# Reading an energy gap from a tangent

Some curves carry an energy that appears on neither axis. Here it is the gap $\Delta_0$ between two states of a model 4f¹² shell, a triplet and a singlet, before spin-orbit coupling mixes them. The Coulomb parameters are round numbers, not those of a particular ion.

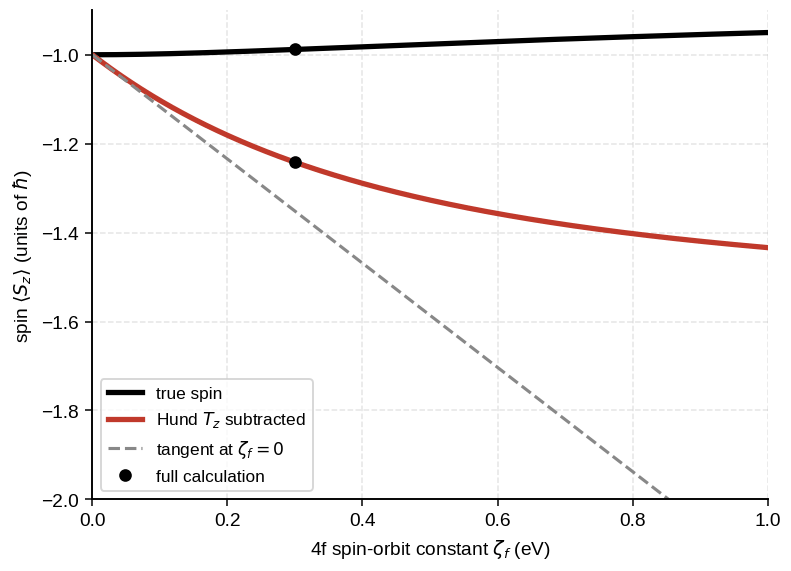

**1. Know what is plotted.** X-ray magnetic circular dichroism can yield the sum $\langle S_z\rangle+3\langle T_z\rangle$, where $T_z$ measures how the spin density is distributed in angle. To isolate the spin, you must subtract $3\langle T_z\rangle$. The red curve takes the exact sum but subtracts the value for the pure triplet, the Hund ground state. The black curve is the true spin.

**2. Compare the starts.** At the left edge, black leaves horizontally and red leaves with a slope. Spin-orbit coupling mixes in the singlet with an amplitude proportional to $\zeta_f/\Delta_0$. The spin changes only with the singlet's *weight*, the amplitude squared. $T_z$ also connects the two states directly, so it changes with the amplitude itself. The initial red slope therefore contains the gap to first order:

$$\text{spin}_{\text{red}}\approx-1-\frac{3\zeta_f}{\Delta_0}.$$

**3. Use the longest lever.** The dashed tangent extends this slope across the figure. Follow it to the bottom of the frame, where it has fallen by exactly one unit, and read $\zeta_f$ there. Since $3\zeta_f/\Delta_0=1$ at that point, three times your reading is $\Delta_0$. A reading error of 0.01 eV shifts the gap by only 0.03 eV.

**4. Check with the other curve.** The black curve gives a second estimate. At $\zeta_f=1$ eV it stands near $-0.95$, so the singlet weight is $p\approx0.05$. For two mixed levels, write $p=\sin^2\theta$; in this shell

$$\tan2\theta=\frac{\sqrt6\,\zeta_f}{\Delta_0+2.5\,\zeta_f}.$$

With $p=0.05$, $\tan2\theta\approx0.484$. The denominator is then $2.449/0.484\approx5.06$ eV, which leaves $\Delta_0\approx2.6$ eV. Compare that with your value from step 3. This route is less sharp: misreading the black curve by 0.005 moves the gap by about 0.3 eV.

**5. Read the bend.** The term $2.5\,\zeta_f$ says that spin-orbit coupling also pushes the two levels apart while it mixes them. By the right edge, their separation before mixing has roughly doubled. This is the main reason why red peels away from its tangent so early. A straight line drawn from the start of the red curve to its dot would be too shallow and would overestimate $\Delta_0$.

**For similar figures:** look for the quantity that responds to the mixing amplitude, and take its slope where the mixing begins. Here the faulty spin estimate locates the gap better than the true spin does.